# Smallest pitch of a sinusoidal greyscale energy relief

The target is an energy density that rises and falls sinusoidally across the resist. Forward scattering blurs the dose pattern, backscattering adds a broad background, and the dose cannot be negative. Together these facts set a smallest pitch $p$ for each relative energy modulation $m$. With a narrow Gaussian of width $\alpha$, a broad Gaussian of width $\beta$ and a backscatter ratio $\eta$, the limit for $p\ll\beta$ is

$$
p\ \ge\ \frac{\pi\alpha}{\sqrt{\ln\dfrac{1}{m(1+\eta)}}},\qquad m(1+\eta)<1 .
$$

The derivation starts from the full two-Gaussian model. It then gives $p\ll\beta$ a precise meaning through an upper and a lower bound on the smallest pitch.

## Premises and conventions

1. **Linearity and uniformity.** Energy deposited by different electrons adds. Resist and substrate are laterally uniform, so the response to a point exposure has the same shape everywhere. All energy densities are averages over the electron statistics and refer to one fixed depth in the resist.
2. **Two Gaussians.** The normalised point spread function at that depth is
$$
f(r)=\frac{1}{1+\eta}\left[\frac{e^{-r^2/\alpha^2}}{\pi\alpha^2}+\eta\,\frac{e^{-r^2/\beta^2}}{\pi\beta^2}\right],\qquad 0<\alpha<\beta,\quad \eta>0 .
$$
3. **Extended grating.** The dose $D$ (charge per area) depends on $x$ alone, has period $p$, and covers the whole plane.
4. **Nonnegative dose.** $D(x)\ge 0$, with a positive mean $D_0$.

Each bracketed Gaussian integrates to one over the plane. Hence $\eta$ is the ratio of backscattered to forward-scattered energy at the chosen depth, and $f$ integrates to one. The width $\alpha$ includes the blur of the beam itself.

The widths are $1/e$ radii. If a Gaussian is written as $e^{-r^2/(2\sigma^2)}$ instead, then $\alpha=\sqrt2\,\sigma$.

The energy density is the convolution

$$
E(x)=K\int\!\!\int f\!\left(\sqrt{(x-x')^2+y'^2}\right)D(x')\,dx'\,dy',
$$

where the constant $K$ converts charge per area into energy per volume. The target is

$$
E(x)=E_0\,[1+m\cos kx],\qquad k=\frac{2\pi}{p},\qquad 0<m<1 .
$$

Its extremes are $E_0(1\pm m)$, so $m=(E_{\max}-E_{\min})/(E_{\max}+E_{\min})$. The modulation is therefore the amplitude divided by the mean, not the peak-to-trough difference divided by the mean.

## Step 1: from a point to a line

The dose does not depend on $y'$, so that integral acts on $f$ alone. With $\int e^{-y^2/\alpha^2}dy=\sqrt\pi\,\alpha$, the line spread function is

$$
\ell(x)=\frac{1}{1+\eta}\left[g_\alpha(x)+\eta\,g_\beta(x)\right],\qquad
g_a(x)=\frac{e^{-x^2/a^2}}{\sqrt\pi\,a}.
$$

Each $g_a$ integrates to one, and so does $\ell$. The convolution becomes

$$
E(x)=K\int_{-\infty}^{\infty}\ell(u)\,D(x-u)\,du .
$$

A uniform dose $D_0$ thus gives the uniform energy density $KD_0$, whatever the values of $\alpha$, $\beta$ and $\eta$.

## Step 2: how much of a cosine survives

Apply the convolution to $\cos kx$. Since

$$
\cos k(x-u)=\cos kx\cos ku+\sin kx\sin ku
$$

and $\ell$ is even, the sine term integrates to zero. The cosine keeps its period and phase and is multiplied by

$$
T(k)=\int_{-\infty}^{\infty}\ell(u)\cos ku\,du .
$$

For one Gaussian, define $I_a(k)=\int g_a(u)\cos ku\,du$. The derivative of the Gaussian is $g_a'=-2u\,g_a/a^2$, so $u\,g_a=-(a^2/2)g_a'$. Differentiation under the integral and integration by parts give

$$
\frac{dI_a}{dk}=-\int u\,g_a\sin ku\,du
=\frac{a^2}{2}\int g_a'\sin ku\,du
=-\frac{a^2k}{2}\,I_a(k).
$$

The boundary term vanishes because $g_a$ tends to zero at both ends. With $I_a(0)=1$, the solution is $I_a(k)=e^{-a^2k^2/4}$.

Insert $k=2\pi/p$, for which $a^2k^2/4=\pi^2a^2/p^2$. The transfer factor as a function of pitch is

$$
\tau(p)=T\!\left(\frac{2\pi}{p}\right)=
\frac{e^{-\pi^2\alpha^2/p^2}+\eta\,e^{-\pi^2\beta^2/p^2}}{1+\eta}.
$$

The first exponential describes the loss of contrast in the forward-scattered part. The second describes the modulation that remains in the backscattered part.

## Step 3: a sinusoidal relief requires a sinusoidal dose

One might hope to evade the contrast loss with a more elaborate dose while keeping the energy relief sinusoidal. The Fourier coefficients exclude this.

Let $D$ be integrable over one period, with coefficients

$$
D_n=\frac1p\int_0^p D(x)e^{-inkx}\,dx .
$$

Because $D$ and $\ell$ are nonnegative and the required integrals are finite, the order of integration can be exchanged. The coefficients of the energy density are then

$$
E_n=K\,T(nk)\,D_n .
$$

The target has $E_n=0$ for $|n|\ge2$. Both exponentials in $T$ are positive, so $T(nk)>0$ and $D_n=0$ for $|n|\ge2$. An integrable periodic function is fixed by its Fourier coefficients, apart from a set of zero length. The dose is therefore

$$
D(x)=D_0\,[1+M\cos kx].
$$

The phase is that of the target because $T(k)$ is real and positive. Matching the mean and the cosine gives

$$
E_0=KD_0,\qquad m=M\,\tau(p).
$$

## Step 4: nonnegative dose

Since $m$ and $\tau$ are positive, $M$ is positive. The smallest dose is $D_0(1-M)$, reached where $\cos kx=-1$. Thus $D\ge0$ holds if and only if $M\le1$. With $M=m/\tau(p)$ this becomes

$$
\boxed{\,m\le\tau(p)\,}
$$

This is the full condition in the two-Gaussian model, for every ratio of $p$ to $\beta$. It is necessary by Step 3. It is also sufficient, because $M=m/\tau(p)\le1$ gives an allowed dose that produces the target.

At equality, the dose falls to zero in the trough while the energy density there remains $E_0(1-m)$. This remaining energy comes from the exposure of neighbouring regions, through beam blur and scattering. A sinusoidal relief with a deeper trough at the same pitch and mean would require a negative dose.

## Step 5: there is one smallest pitch

Differentiate the transfer factor:

$$
\frac{d\tau}{dp}=\frac{2\pi^2}{p^3(1+\eta)}
\left[\alpha^2e^{-\pi^2\alpha^2/p^2}+\eta\beta^2e^{-\pi^2\beta^2/p^2}\right]>0 .
$$

The factor rises continuously from zero as $p\to0$ to one as $p\to\infty$. For each $0<m<1$ there is consequently one pitch $p_{\min}$ with

$$
\tau(p_{\min})=m .
$$

The relief is possible for $p\ge p_{\min}$ and impossible for $p<p_{\min}$.

## Step 6: the closed form at short pitch

Write $q=m(1+\eta)$. The equation for the smallest pitch is

$$
e^{-\pi^2\alpha^2/p_{\min}^2}+\eta\,e^{-\pi^2\beta^2/p_{\min}^2}=q .
$$

First let $q<1$. Dropping the backscatter exponential leaves an equation whose solution is called $p_\alpha$:

$$
e^{-\pi^2\alpha^2/p_\alpha^2}=q
\quad\Longrightarrow\quad
\frac{\pi^2\alpha^2}{p_\alpha^2}=\ln\frac1q
\quad\Longrightarrow\quad
p_\alpha=\frac{\pi\alpha}{\sqrt{\ln(1/q)}} .
$$

The logarithm is positive because $q<1$, so the square root is real.

### Upper bound

At $p_\alpha$ the full transfer factor is

$$
\tau(p_\alpha)=m+\frac{\delta}{1+\eta},\qquad
\delta=\eta\,e^{-\pi^2\beta^2/p_\alpha^2}>0 .
$$

It exceeds $m$. As $\tau$ increases with pitch, $p_{\min}<p_\alpha$. A grating with $p\ge p_\alpha$ is therefore feasible in the full model, without any assumption about $p/\beta$.

### Lower bound

The backscatter exponential also increases with pitch. At $p_{\min}<p_\alpha$ it contributes less than $\delta$, so

$$
e^{-\pi^2\alpha^2/p_{\min}^2}>q-\delta .
$$

If $\delta<q$, taking logarithms gives the second half of

$$
\frac{\pi\alpha}{\sqrt{\ln\dfrac{1}{q-\delta}}}
<p_{\min}<
\frac{\pi\alpha}{\sqrt{\ln\dfrac1q}} .
$$

Keep $\alpha$, $\eta$ and $q<1$ fixed and let $\beta$ grow. Then $p_\alpha$ stays fixed, $p_\alpha/\beta$ tends to zero, $\delta$ tends to zero, and the two bounds meet. In this limit the feasibility condition becomes

$$
\boxed{\,m(1+\eta)<1,\qquad
p\ge\frac{\pi\alpha}{\sqrt{\ln\dfrac{1}{m(1+\eta)}}}\,}
$$

At finite $\beta$ the boxed pitch is sufficient, and the lower bound shows how far below it the true limit can lie.

## Step 7: the modulation ceiling

In the limit $\beta\to\infty$ at fixed $p$, the transfer factor becomes

$$
\tau(p)\to\frac{e^{-\pi^2\alpha^2/p^2}}{1+\eta}<\frac1{1+\eta}.
$$

A modulation with $q=m(1+\eta)\ge1$ is then impossible at every fixed pitch. Finer focusing does not remove this ceiling: even $\alpha\to0$ raises the right-hand exponential only to one. The backscattered energy is uniform in this limit and forms the fraction $\eta/(1+\eta)$ of the mean.

For finite $\beta$ and $q>1$, the full condition can still be met at a larger pitch. The forward exponential is less than one, so the backscattered part must supply more than $q-1$:

$$
\eta\,e^{-\pi^2\beta^2/p^2}>q-1 .
$$

Since $m<1$ implies $q-1<\eta$, the logarithm below is positive and

$$
p>\frac{\pi\beta}{\sqrt{\ln\dfrac{\eta}{q-1}}}\qquad(q>1).
$$

The length scale has changed from $\alpha$ to $\beta$: the backscattered energy itself must now be modulated. At $q=1$ the full equation still has one solution, but that solution grows without bound as $\beta\to\infty$, because no fixed pitch remains feasible.

## Consequences for a dose pattern

### Dose at a pitch above the limit

For $q<1$ and $\beta\to\infty$ at fixed $p$, the required dose modulation is

$$
M=m(1+\eta)\,e^{\pi^2\alpha^2/p^2}.
$$

The factor $1+\eta$ compensates the uniform background, and the exponential compensates forward blur. The peak and trough doses are $D_0(1+M)$ and $D_0(1-M)$. The mean dose stays at $D_0=E_0/K$ because $\ell$ integrates to one.

### Sensitivity near the ceiling

From $\ln p_\alpha=\ln(\pi\alpha)-\tfrac12\ln\ln(1/q)$ it follows that

$$
S=\frac{d\ln p_\alpha}{d\ln q}=\frac{1}{2\ln(1/q)} .
$$

A small relative increase of $m$ at fixed $\eta$ increases $p_\alpha$ by $S$ times that relative amount. The same factor applies to a relative increase of $1+\eta$ at fixed $m$. As $q\to1$ from below, both $p_\alpha$ and $S$ diverge. By contrast, $p_\alpha$ is proportional to $\alpha$ at every fixed $q$.

### If overtones are allowed

The limit $M\le1$ belongs to a purely sinusoidal relief. Consider the nonnegative dose

$$
D(x)=\frac{2D_0}{3}(1+\cos kx)^2
=D_0\left[1+\frac43\cos kx+\frac13\cos2kx\right].
$$

Its fundamental amplitude is larger than its mean. The energy density has the relative fundamental amplitude $\tfrac43T(k)$, but it also has the overtone amplitude $\tfrac13T(2k)>0$. A larger fundamental is therefore bought with a departure from the sinusoidal shape. When checking a proposed pattern against the boxed limit, first establish whether $m$ describes the whole relief or its fundamental alone.

### Crossed gratings

For a dose that varies equally along both axes, replace premise 3 by

$$
D(x,y)=D_0[1+M(\cos kx+\cos ky)].
$$

The point spread function is isotropic, so each cosine is multiplied by the same $\tau(p)$. Each has relative energy amplitude $m=M\tau(p)$. The lowest dose is now $D_0(1-2M)$, which requires $M\le1/2$ and hence $2m\le\tau(p)$. All preceding pitch formulas apply to this dose after $m$ is replaced by $2m$, provided $2m<1$.

## Numerical illustration: a greyscale grating in PMMA on silicon

Take a model of a 100 kV exposure of PMMA on silicon. The point spread parameters are assumed: $\alpha=$ 10 nm, $\beta=$ 30 µm and $\eta=$ 0.6. The results below belong to this model. The target modulation is $m=$ 0.4.

**Check the ceiling.** The product is $q=m(1+\eta)=$ 0.640, which is below one. The short-pitch formula therefore has a real solution.

**Compute the limit.** With $\ln(1/q)=$ 0.446,

$$
p_\alpha=\frac{\pi\alpha}{\sqrt{\ln(1/q)}}
$$

gives **47.0 nm**.

**Check the backscatter term.** Its exponent at this pitch, $\pi^2\beta^2/p_\alpha^2$, is 4.02 × 10⁶. The upper and lower bounds on $p_{\min}$ differ by less than a fraction 1 × 10⁻⁹ of $p_\alpha$. The closed form therefore gives the full model's smallest pitch to the figures printed.

**Choose a dose.** At a design pitch of 60 nm the required dose modulation is $M=$ 0.842. The dose ranges from 0.158 $D_0$ in the trough to 1.84 $D_0$ at the crest. Both values are positive, so the grating is feasible.

The same parameters give the following short-pitch limits for other targets:

| Target $m$ | $q=m(1+\eta)$ | $p_\alpha$ (nm) | Sensitivity $S$ |
|---:|---:|---:|---:|
| 0.2 | 0.320 | 29.4 | 0.439 |
| 0.3 | 0.480 | 36.7 | 0.681 |
| 0.4 | 0.640 | 47.0 | 1.12 |
| 0.5 | 0.800 | 66.5 | 2.24 |
| 0.6 | 0.960 | 155 | 12.2 |

Raising the target to $m=$ 0.7 makes $q=$ 1.12, which is above one. The bound from Step 7 then demands a pitch greater than 74.3 µm. Between the last table entry and this target, the modulation has crossed the ceiling $1/(1+\eta)=$ 0.625, and the controlling length has changed from the forward width to the backscatter width.

The largest feasible modulation rises with pitch in two steps, separated by a broad plateau at the ceiling $1/(1+\eta)$: the target $m=$ 0.4 is reached on the first step, the target $m=$ 0.7 only on the second. The curves show $\tau(p)$ in the full model and in the limit $\beta\to\infty$, which never leaves the plateau. Held fixed are $\alpha=$ 10 nm and $\eta=$ 0.6, with $\beta=$ 30 µm in the full model.

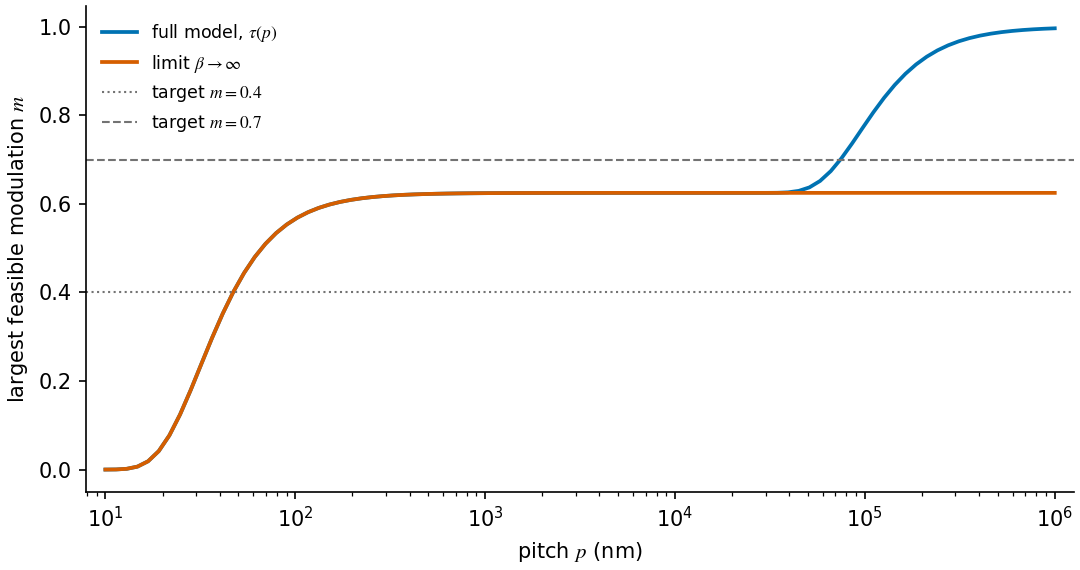

